Splice error after a source arc dropout in a single-pass B⁺ implant

QUESTION

A B⁺ implant is meant to deliver a dose of 5 × 10¹³ cm⁻² in one linear pass at 10 cm/s. Partway across the wafer the source arc drops out. After recovery the pass resumes, but with a position gap: the beam centre is 1 mm farther along the wafer at switch-on than it was at switch-off. I describe the beam profile along the scan by a Gaussian with an assumed standard deviation of 10 mm.

My first guess was a narrow undosed strip as wide as the gap. But the tails of the beam reach into the gap from both sides. What shape does the missing dose have, how deep is it at its worst point, and what changes if the same fault hits one of N equal passes?

ANSWER

Write d for the gap and s for the standard deviation of the beam. For d much smaller than s, the missing dose is a Gaussian stripe with the standard deviation of the beam. Its peak, as a fraction of the intended dose, is

P = d / (√(2π) s).

One such fault in N equal passes gives P/N. For your pass P is 3.99 %. Two derivations follow. The first adds up the dose that was delivered. The second takes the spectrum of the exposure that was missed.

Setup and conventions

Let x be a position on the wafer along the scan, and X the position of the beam centre on the wafer. Put the origin at the middle of the gap. The beam is then on for X < −d/2, off for −d/2 < X < d/2, and on again for X > d/2. I take d > 0.

The beam is uniform along the direction perpendicular to the scan. Let Φ be the number of ions it delivers per unit time and per unit length in that direction. The ion flux per unit area at x is Φ g(x − X), with the normalised profile

g(u) = exp(−u²/(2s²)) / (√(2π) s),  ∫ g(u) du = 1.

Integrals without limits run from −∞ to ∞. The centre moves over the wafer at constant speed v, so it spends the time dX/v in the interval dX. An uninterrupted pass, idealised as infinitely long, therefore gives

D₀ = (Φ/v) ∫ g(x − X) dX = Φ/v

at every x. The quantity to find is the fractional deficit δ(x) = [D₀ − D(x)]/D₀, where D(x) counts all ions that arrive per unit area.

ROUTE 1: ADD THE TWO DOSE EDGES

Step 1. The dose on each side of the fault.

Define the cumulative profile

G(u) = ∫ g(t) dt, taken from −∞ to u.

Before the dropout the centre covers X from −∞ to −d/2. With u = x − X, this part of the pass contributes all u from x + d/2 to ∞:

D_before(x) = D₀ [1 − G(x + d/2)].

After recovery the centre covers X from d/2 to ∞, which corresponds to u from −∞ to x − d/2:

D_after(x) = D₀ G(x − d/2).

The first is a falling edge and the second a rising edge. With d = 0 they add up to D₀ everywhere. With a gap they are pulled apart, and their sum falls short by

δ(x) = G(x + d/2) − G(x − d/2)
  = ½ [erf((x + d/2)/(√2 s)) − erf((x − d/2)/(√2 s))].

No assumption about the size of d has been used so far.

Step 2. Where the deficit peaks.

The slope is

δ′(x) = g(x + d/2) − g(x − d/2).

The ratio of the two terms is

g(x + d/2) / g(x − d/2) = exp(−x d/s²).

It exceeds 1 for x < 0 and is below 1 for x > 0. So δ rises up to x = 0 and falls beyond it. The worst point is the middle of the gap.

Step 3. How deep it is.

At x = 0 the symmetry of g gives

δ(0) = 2 ∫ g(u) du, taken from 0 to d/2,
  = erf(d/(2√2 s)).

For w ≥ 0 the exponential obeys 1 − w ≤ exp(−w) ≤ 1. Put w = u²/(2s²) and integrate. The upper bound gives

δ(0) ≤ 2 · (d/2) / (√(2π) s) = P.

The lower bound gives

δ(0) ≥ [2/(√(2π) s)] · [d/2 − d³/(48 s²)] = P [1 − d²/(24 s²)].

Hence

P [1 − d²/(24 s²)] ≤ δ(0) ≤ P.

As d/s goes to zero, δ(0)/P goes to 1. This is the stated peak deficit, and the simple formula never understates the depth.

Step 4. What shape it has.

Expand G about x. The even orders cancel in the difference, which leaves

δ(x) = d g(x) + (d³/24) g″(x) + terms of order d⁵.

For the Gaussian, g″(x) = (x²/s² − 1) g(x)/s², so

δ(x) = d g(x) {1 + [d²/(24 s²)] (x²/s² − 1) + terms of order d⁴}.

At any fixed x/s, the braces tend to 1 as d/s → 0. The missing dose becomes

D₀ δ(x) → D₀ P exp(−x²/(2s²)).

The standard deviation of this stripe is that of the beam, and its fractional depth P is set by the ratio d/s.

Step 5. One fault in N equal passes.

Each pass now contributes D₀/N. The N − 1 complete passes give (N − 1)D₀/N, and the interrupted one gives (D₀/N)[1 − δ(x)]. Their sum is

D(x) = D₀ [1 − δ(x)/N].

The whole stripe is divided by N, so its peak tends to P/N for small d/s.

ROUTE 2: FILTER THE MISSING EXPOSURE

Step 1. The missed exposure as a signal.

Let m(X) be the fraction of the beam that is missing when the centre is at X. Here m = 1 inside the gap and m = 0 outside. Each missed interval dX removes the fraction g(x − X) dX of the dose at x, so

δ(x) = ∫ m(X) g(x − X) dX.

This is a convolution: the beam profile smooths the missing exposure. Use the Fourier convention

f̂(k) = ∫ f(x) exp(−ikx) dx,  f(x) = (1/2π) ∫ f̂(k) exp(ikx) dk.

The convolution theorem turns the smoothing into a product:

δ̂(k) = m̂(k) ĝ(k).

Step 2. The two factors.

The gap gives

m̂(k) = ∫ exp(−ikX) dX, taken from −d/2 to d/2,
  = d S(kd/2),  with S(q) = sin(q)/q and S(0) = 1.

For the beam, differentiate ĝ with respect to k and use u g(u) = −s² g′(u):

ĝ′(k) = −i ∫ u g(u) exp(−iku) du = i s² ∫ g′(u) exp(−iku) du.

Integration by parts turns the last integral into ik ĝ(k), because g vanishes at both ends. So ĝ′ = −k s² ĝ. With ĝ(0) = 1 the solution is

ĝ(k) = exp(−k²s²/2).

At k = 0 the product gives δ̂(0) = d. In other words, the area under δ(x) equals d for a gap of any size. The number of missing ions per unit length of stripe is D₀ d. Smoothing spreads this loss without changing its total.

Step 3. Back to position.

Both factors are even in k, so

δ(x) = (d/2π) ∫ S(kd/2) exp(−k²s²/2) cos(kx) dk.

The beam factor confines the integral to |k| of order 1/s. If d is much smaller than s, then kd/2 is small there and S is close to 1. Replacing S by 1 leaves d times the inverse transform of ĝ:

δ(x) ≈ d g(x) = P exp(−x²/(2s²)).

Step 4. A bound on the replacement.

Write S(q) as the average of cos t over t from 0 to q. Since 0 ≤ 1 − cos t ≤ t²/2, averaging gives

0 ≤ 1 − S(q) ≤ q²/6.

With q = kd/2 and |cos(kx)| ≤ 1, the error obeys

|δ(x) − d g(x)| ≤ (d/2π) (d²/24) ∫ k² exp(−k²s²/2) dk.

The integral equals √(2π)/s³. Therefore, at every x,

|δ(x) − d g(x)| ≤ P d²/(24 s²).

The entire stripe approaches the Gaussian, with an error that is small compared with its peak. Two functions that differ by at most some amount everywhere have maxima that differ by at most that amount. The peak of δ therefore lies within P d²/(24 s²) of P, and there is no need to locate it first.

For one faulty pass in N equal passes, the missing fraction of the total exposure is m/N. The transform is linear, so δ and its peak are divided by N.

NUMBERS FOR YOUR PASS

With d = 1 mm and s = 10 mm, the simple formula gives P = 3.989 %. The error-function result is 3.988 %. The dose at the worst point is 4.801 × 10¹³ cm⁻² instead of 5 × 10¹³ cm⁻². The Gaussian stripe has a full width at half maximum of 2√(2 ln 2) s = 23.5 mm, which is larger than the gap. These values belong to the model beam with the assumed s.

For larger gaps, compare the two expressions for the peak:

d/s = 1/2: error function 19.74 %, simple formula 19.95 %
d/s = 1: error function 38.29 %, simple formula 39.89 %
d/s = 2: error function 68.27 %, simple formula 79.79 %

Now suppose the specification allows a peak deficit of 1 %. Because δ(0) ≤ P, a single pass meets it whenever

d ≤ √(2π) s × (allowed fraction) = 0.251 mm.

At 10 cm/s the centre covers that distance in 2.51 ms. If the gap stays at 1 mm, then P/N meets the same limit with N = 4 equal passes and one fault.

How far does the missing dose spread beyond the gap, and what changes when the fault hits only one of several passes? The plot shows the missing fraction of the total dose across the wafer for d = 1 mm and s = 10 mm, for a single pass and for a fault in one of 4 equal passes. Both stripes reach far beyond the two switching positions and have the same width, but the second is shallower by the factor N.

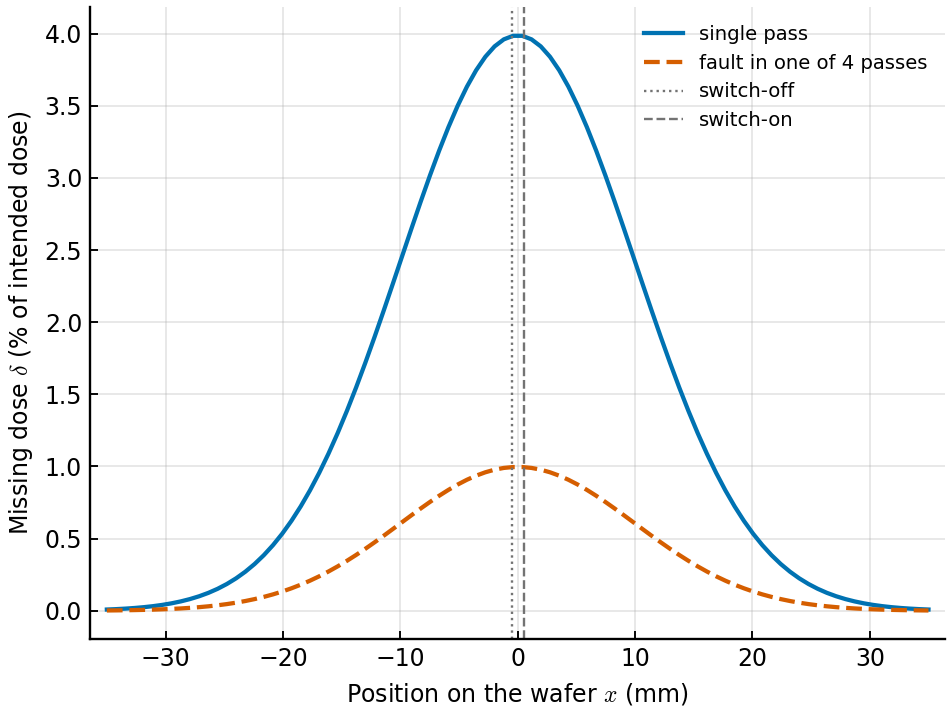

The factor 1/N refers to a fixed gap in position. Suppose instead that the wafer keeps moving during an outage of fixed duration τ, so that d = vτ. For N passes with the same Φ and the same total dose, the speed must be v = NΦ/D₀. Then

P/N = vτ/(N √(2π) s) = Φτ/(D₀ √(2π) s).

N has dropped out. Faster passes dilute the fault, but they lengthen the gap by the same factor.

WHAT EACH ROUTE ASSUMES

Both routes share these premises:

• Doses add: each arriving ion is counted, whatever arrived before it.
• The scan speed is constant, and the beam has the same flux, width and alignment before and after the interruption.
• The beam is uniform along the stripe, and the ends of the pass are idealised as infinitely far away.
• One fault occurs. In the N-pass case all passes would deliver equal doses without it.

Route 1 also assumes sharp switching at two definite positions. In return it gives the error-function result for any d. The limit δ(x)/d → g(x) needs no more than continuity of the profile at x. The Gaussian form enters through the error functions, the peak position and the value g(0) = 1/(√(2π) s).

Route 2 assumes that the profile has a transform for which the k² integral converges. The Gaussian satisfies this. Sharp switching is not essential here, which matters if the arc fades instead of stopping at once.

To see this, let m(X) be any missing fraction between 0 and 1, with area A and variance w² about its centroid. Put the origin at the centroid. If the beam consists of B⁺ alone, each ion carries one charge e, and m = 1 − I/I₀ follows from the beam current I and its normal value I₀. The profile and centre must stay unchanged while the current varies.

For real θ, |exp(−iθ) − 1 + iθ| ≤ θ²/2. The term linear in X integrates to zero about the centroid, so

|m̂(k) − A| ≤ A w² k²/2.

Multiplying by ĝ and transforming back as before gives, at every x,

|δ(x) − A g(x)| ≤ [A/(√(2π) s)] · w²/(2s²).

So for w much smaller than s, the effective gap is the area A. A sharp gap has A = d and w² = d²/12, which returns the earlier bound.

As an example, let the current fall linearly to zero over an assumed length r = 0.5 mm, stay off for d = 1 mm, and recover linearly over the same r. The two ramps together miss an area r, so

A = d + r,  w² = [(d + r)² + r²]/12.

The peak deficit becomes A/(√(2π) s) = 5.98 %, with a relative error of at most w²/(2s²) = 0.10 %. For an arc that fades, the length to insert in the simple formula is therefore the missing exposure A, not the fully dark distance d.